# Counting vacancy clusters in an inhibitor layer: a wrong dose and its repair

## The model

**Lecturer:** The inhibitor dose you calculated is wrong: it is too short, and the layer it leaves misses the leak target. To find the faulty line we need your premises in full.

**Student:** A thin diffusion barrier is to be grown by atomic layer deposition on one part of a surface and kept off another part, which is covered beforehand with an inhibitor. The target is at most $n_d$ = 1 × 10¹⁰ leaks per cm² on the protected part. I want the dose time $t$ that reaches it, and I use a model surface with four premises.

1. The adsorption sites form a square lattice with an assumed density $n_s$ = 4 × 10¹⁴ cm⁻². The lattice is large and has periodic boundaries, so all sites are equivalent.
2. Every site is vacant at $t=0$. During the dose each vacant site fills irreversibly, independently of all other sites, at an assumed constant rate $k$ = 0.1 s⁻¹. After the dose the pattern of vacancies stays fixed.
3. The barrier precursor needs a cluster of $m$ vacant sites to reach the surface. I assume $m$ = 3, and that any three sites connected by nearest-neighbour bonds will serve, straight or bent, in any orientation.
4. A set of lattice sites with an allowed shape is a *placement*. A placement whose sites are all vacant is a *window*. Each window counts as one leak, and the leak density $n$ is the mean number of windows per unit area.

**Lecturer:** We keep all four. Because $n_s$, $k$ and the shape rule are assumed, every dose we calculate belongs to this model surface. Now give your attempt, with a W on each line and each result to mark it as part of the wrong calculation.

## The wrong attempt

**Student:** Let $v$ be the probability that a given site is still vacant. Premise 2 gives $dv/dt=-kv$ with $v(0)=1$, so

$$v=e^{-kt}. \tag{W1}$$

The sites are independent, so the probability that three given sites are all vacant is

$$P=v^3=e^{-3kt}. \tag{W2}$$

On a square lattice no three sites are mutual neighbours. A connected triple therefore has two bonds, and they meet at one middle site. Each triple has one middle site, so I take one triple per site and multiply $P$ by the site density:

$$n_W=n_s\,e^{-3kt}. \qquad \text{(wrong)} \tag{W3}$$

Setting $n_W=n_d$ gives

$$t_W=\frac{1}{3k}\ln\frac{n_s}{n_d}. \qquad \text{(wrong)} \tag{W4}$$

That is a dose of 35.3 s, which leaves a vacancy fraction $v_W$ = 0.0292.

I still defend it. The units are right, the density falls as the dose grows, and the exponent contains the three vacancies. Putting $t_W$ back into (W3) returns the target.

**Lecturer:** All of those checks would also be passed if you multiplied (W3) by any positive constant and solved again. Substitution tests whether (W4) follows from (W3), and the other checks test the dimension and the time dependence. None of them tests the number in front.

## The symptom

**Lecturer:** Take a second precursor that is more demanding: it needs three vacancies in a straight horizontal line. What does your argument predict for it?

**Student:** Each site is the middle of one horizontal triple, and that triple is open with probability $v^3$. I get $n_s v^3$ again.

**Lecturer:** Then your formula gives the same leak density for both precursors. Yet every window for the demanding one is a window for yours, and yours also passes through vertical and bent clusters, which occur with nonzero probability. The two densities cannot be equal. Your answer does not respond to the list of allowed shapes, and that is the first sign of the fault.

**Student:** That shows that something is missing, but it does not show how much. The extra windows might be a correction of higher order in $v$, and my vacancy fraction is small.

**Lecturer:** Then we count a part of the windows by a method that cannot count any of them twice. Cut the lattice into non-overlapping blocks of two rows and three columns, so that there are $n_s/6$ blocks per unit area. Discard every window that crosses a block boundary. How many connected triples fit inside one block?

**Student:** The two rows give two straight triples. The block also contains two squares of four sites, and leaving out one corner of a square gives a bent triple, so each square supplies four. The squares share just two sites, so no triple lies in both. That makes $2+8=10$.

**Lecturer:** Now discard also every block with more than three vacancies. Keep the blocks in which one of your ten triples is vacant and the other three sites are filled. These ten patterns are mutually exclusive, and each has probability $v^3(1-v)^3$. Every block we keep holds one window, which belongs to no other block. Therefore

$$n\;\ge\;\frac{n_s}{6}\,10\,v^3(1-v)^3=\frac53\,(1-v)^3\,n_W. \tag{1}$$

**Student:** The right side is of order $v^3$, the same order as my whole answer. The factor multiplying $n_W$ exceeds one whenever $v<1-(3/5)^{1/3}$, which is 0.157, and it tends to $5/3$ as $v$ goes to zero.

**Lecturer:** At your dose that factor is 1.52. The windows we kept already have a density of 1.52 × 10¹⁰ cm⁻², while you claim 1 × 10¹⁰ cm⁻² for all windows together. A part exceeds the supposed whole. This is the decisive symptom, and a longer dose does not remove it, because the factor in (1) grows as $v$ falls.

## The faulty line

**Student:** Line (W1) is the solution of the rate equation, and (W2) is the product rule for independent sites. Line (W4) is algebra. That leaves (W3), but each triple really does have one middle site.

**Lecturer:** It does, and you used the converse, that each site is the middle of one triple. The converse is false. Fix a site and build the triples that have it as their middle.

**Student:** I have to choose two of its four neighbours, which can be done in

$$c=\binom42=6 \tag{2}$$

ways. Left with right and up with down give two straight triples. Up with right, right with down, down with left and left with up give four bent ones.

**Lecturer:** So (W3) omits the multiplicity of the cluster orientations. It multiplies the probability for one specified placement by the density of sites, where the density of placements, $6n_s$, is needed. As it stands it is the correct formula for the precursor that accepts horizontal lines and nothing else.

**Student:** I object to the six. The four bent triples are rotations of one another, and so are the two straight ones. Symmetry should reduce them to two shapes. Besides, an arriving molecule has one orientation at a time, so should I not average over orientations instead of adding them?

**Lecturer:** Symmetry says that rotated placements have equal probabilities of being open. They still consist of different sites, and one can be open while another is blocked, so each needs its own term in the count. As for the arriving molecule, premise 4 defines the leak density as a property of the vacancy pattern, and premise 3 admits every orientation. Your average would give the probability that a placement picked at random is open. That probability is $v^3$, and to get a number of windows you must still multiply it by the number of placements.

## The mended derivation

**Lecturer:** We can do the count for any lattice with one site per primitive cell and any finite list of connected shapes of $m$ sites. The convention is that two shapes are the same if a translation carries one into the other. A rotated or mirrored copy is a separate shape unless it coincides with a translated copy. Let $c$ be the number of shapes under this convention.

Give each shape one marked site, its anchor; for the triples we take the middle. A placement is then fixed by a shape and the position of its anchor, and different choices give different placements. A lattice of $N$ sites, large compared with the shapes, therefore has $cN$ placements.

For each placement $j$ define $X_j=1$ if all its sites are vacant and $X_j=0$ otherwise. With angle brackets for the mean over vacancy patterns, independence of the sites gives $\langle X_j\rangle=v^m$. The number of windows is the sum of the $X_j$, and its mean is

$$\Big\langle\sum_{j=1}^{cN}X_j\Big\rangle=\sum_{j=1}^{cN}\langle X_j\rangle=cN\,v^m. \tag{3}$$

Dividing by the area $N/n_s$ and using $v=e^{-kt}$ gives the vacancy-cluster law,

$$n(t)=c\,n_s\,e^{-mkt}. \tag{4}$$

For a target $n_d<c\,n_s$, the dose that reaches it is

$$t_*=\frac{1}{mk}\ln\frac{c\,n_s}{n_d}. \tag{5}$$

**Student:** Equation (3) worries me. Two placements that share sites are not independent: if one is open, the other is more likely to be open.

**Lecturer:** The mean of a sum is the sum of the means whether or not the terms are independent. We used independence among the sites within one placement, and nowhere among placements. You can check the result with mutually exclusive cases. Let the middle site be vacant, and sort the patterns by the number $d$ of its neighbours that are vacant.

**Student:** Such a pattern has $\binom d2$ windows anchored at that site, namely one for $d=2$, three for $d=3$ and six for $d=4$. Weighting them with the binomial probabilities, I get a mean number per site of

$$v\left[1\cdot6v^2(1-v)^2+3\cdot4v^3(1-v)+6\cdot v^4\right]=6v^3\left[(1-v)+v\right]^2=6v^3. \tag{6}$$

The overlapping cases are all included, and the sum agrees with (4) for every $v$.

But now I can argue for more than six. Starting from the middle, I have four choices for the first arm and three for the second. Why is $c$ not $12$?

**Lecturer:** Choosing left and then up gives the same three sites as choosing up and then left. Your list contains every orientation twice, so it has to be divided by two.

**Student:** Then let me count all the triples that contain a given site. It is the middle of six. It is an end of twelve more, since I can step to one of four neighbours and then on to one of three further sites. That gives $18$.

**Lecturer:** That is the right number of triples through one site. When you sum it over all sites, however, each triple appears once for each of its three members, so the number of placements per site is $18/3=6$. The anchor prevents this repetition, because it assigns each placement to one site.

## Windows and holes

**Student:** I have one more objection. At $t=0$, equation (4) gives six leaks per site. A connected patch of many vacancies contains many windows, but I could reasonably call it a single hole. If I count holes, perhaps the factor six disappears and my dose is right after all.

**Lecturer:** That changes premise 4, so it needs its own calculation. Define a *hole* as a connected set of vacancies that cannot be extended by another vacancy and that contains at least one window. Let $n_h$ be the mean density of holes. Every hole contains a window, and every window lies in a single hole, so $n_h\le n$.

For a lower bound, count the windows whose neighbouring sites are all filled. Each of these is a hole by itself. How many neighbouring sites does a triple have?

**Student:** A horizontal triple has three above, three below and one at each end, which makes eight, and a vertical one has the same number. A bent triple also has eight bonds leading outward, but two of them end on the same site, the missing corner of its square. It has seven neighbouring sites.

**Lecturer:** Each of those sites is filled with probability $1-v$, independently of the triple. Hence

$$n_s v^3\left[2(1-v)^8+4(1-v)^7\right]\;\le\;n_h\;\le\;6\,n_s v^3. \tag{7}$$

Divide by $n=6n_sv^3$ and apply Bernoulli's inequality, $(1-v)^p\ge1-pv$ for $0\le v\le1$ and positive integer $p$. Since $(2\cdot8+4\cdot7)/6=22/3$,

$$1-\frac{22}{3}\,v\;\le\;\frac{n_h}{n}\;\le\;1. \tag{8}$$

The ratio tends to one as $v$ goes to zero. For a general list of shapes, each with at most $p$ neighbouring sites, the same argument gives $1-pv\le n_h/n\le1$. Thus (4) counts windows at any coverage, and it counts holes with a relative error of at most $pv$ in a nearly complete layer.

**Student:** So merging windows into holes changes the count at relative order $v$, whereas my omission is a constant factor that survives the limit. At my dose, the lower bound in (7) is 4.83 × 10¹⁰ cm⁻², or 4.83 times the target. Counting holes does not rescue it.

## The size of the error

**Lecturer:** Now put $c=6$ and $m=3$ into (5). The logarithm is 12.4, and the mended dose is

$t_*$ = 41.3 s,

which leaves a vacancy fraction of 0.0161. At that dose (7) places the density of holes between 8.88 × 10⁹ cm⁻² and the target, so the target is met under either definition of a leak.

We can also bound how much the definition affects the dose. Both terms of the lower bound in (7) increase with $v$ for $v<3/11$, and in that range the bound equals $n_d$ at a dose of 40.9 s. Just before this dose the holes still exceed the target, and from $t_*$ onward they cannot. The dose needed for holes therefore lies between the two, at most 0.413 s below $t_*$.

**Student:** And what does a wrong multiplicity cost?

**Lecturer:** Suppose the dose is planned with $c'$ in place of $c$, giving a time $t'$. Subtracting (5) from the same formula with $c'$, and then putting $t'$ into the correct law (4), gives

$$t'-t_*=\frac{1}{mk}\ln\frac{c'}{c},\qquad \frac{n(t')}{n_d}=\frac{c}{c'}. \tag{9}$$

For the four counts we have discussed, the model gives these values.

| Count used | $c'$ | Planned dose (s) | Error in dose | Resulting leak density (cm⁻²) |
|---|---|---|---|---|
| Orientations omitted (wrong) | 1 | 35.3 | 5.97 s too short | 6.00 × 10¹⁰ |
| Each placement once (correct) | 6 | 41.3 | none | 1.00 × 10¹⁰ |
| Each orientation twice (wrong) | 12 | 43.6 | 2.31 s too long | 5.00 × 10⁹ |
| Each placement once per member (wrong) | 18 | 45.0 | 3.66 s too long | 3.33 × 10⁹ |

Omitting the multiplicity leaves six times the permitted leak density. Counting it twice reaches half the permitted density and spends more dose time than the target requires. Your shortfall is more than ten times the largest shift that the choice between windows and holes can cause.

**Student:** Still, my dose is short by just 14.5 percent. How can that make the leak density six times too large?

**Lecturer:** The multiplicity enters the dose through a logarithm, and the dose enters the density through an exponential. From (5) and (9) with $c'=1$,

$$\frac{t_*-t_W}{t_*}=\frac{\ln c}{\ln(c\,n_s/n_d)}, \tag{10}$$

which contains neither $k$ nor, at fixed $c$, the cluster size $m$. The exponent in (4) has magnitude $mkt_*$ = 12.4 at the correct dose. Losing the fraction (10) of it loses $\ln 6$ = 1.79, and that multiplies the density by six. The target is stated as a density, so the factor six is the amount by which you miss it.

**Student:** Could I keep (W3) and absorb the six into an effective rate constant?

**Lecturer:** You can match the two formulas at one chosen dose $t_1$ by using $k_1=k-(\ln c)/(mt_1)$. At any other dose the ratio of your adjusted formula to the correct one is

$$\frac{n_s\,e^{-mk_1t}}{c\,n_s\,e^{-mkt}}=c^{\,t/t_1-1}, \tag{11}$$

which differs from one when $c>1$ and $t\ne t_1$. By (4), $\ln(n/n_s)$ is a straight line in $t$ with slope $-mk$ and intercept $\ln c$. Your slope was already correct, and changing it cannot repair the intercept.

Compared with the correct law (4), your formula (W3) is six times too low at every dose, so the two run parallel in this logarithmic plot of leak density against dose time for $n_s$ = 4 × 10¹⁴ cm⁻², $k$ = 0.1 s⁻¹ and $m$ = 3. Your line meets the target at $t_W$ = 35.3 s, while the correct one reaches it only at $t_*$ = 41.3 s. The lower bound on holes in (7) approaches the correct line as the dose grows, and at $t_W$ it too lies well above the target.

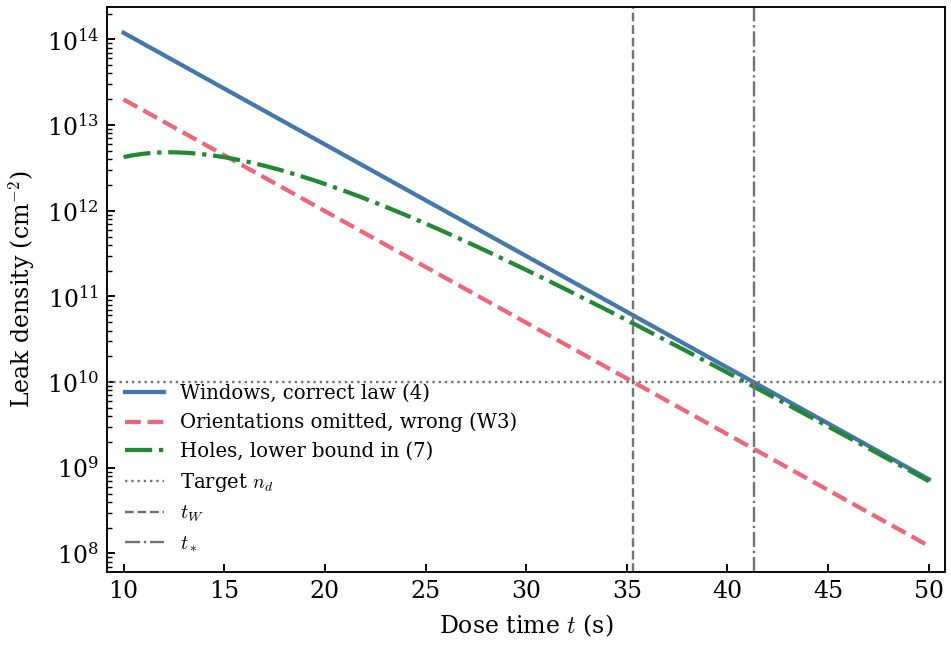

**Student:** Then I replace (W3) by $n=6n_se^{-3kt}$, with six placements per site, two straight and four bent. For independent, irreversible filling at a constant rate on this model surface, the target of 1 × 10¹⁰ leaks per cm² takes a dose of 41.3 s. My dose of 35.3 s would have left 6.00 × 10¹⁰ leaks per cm².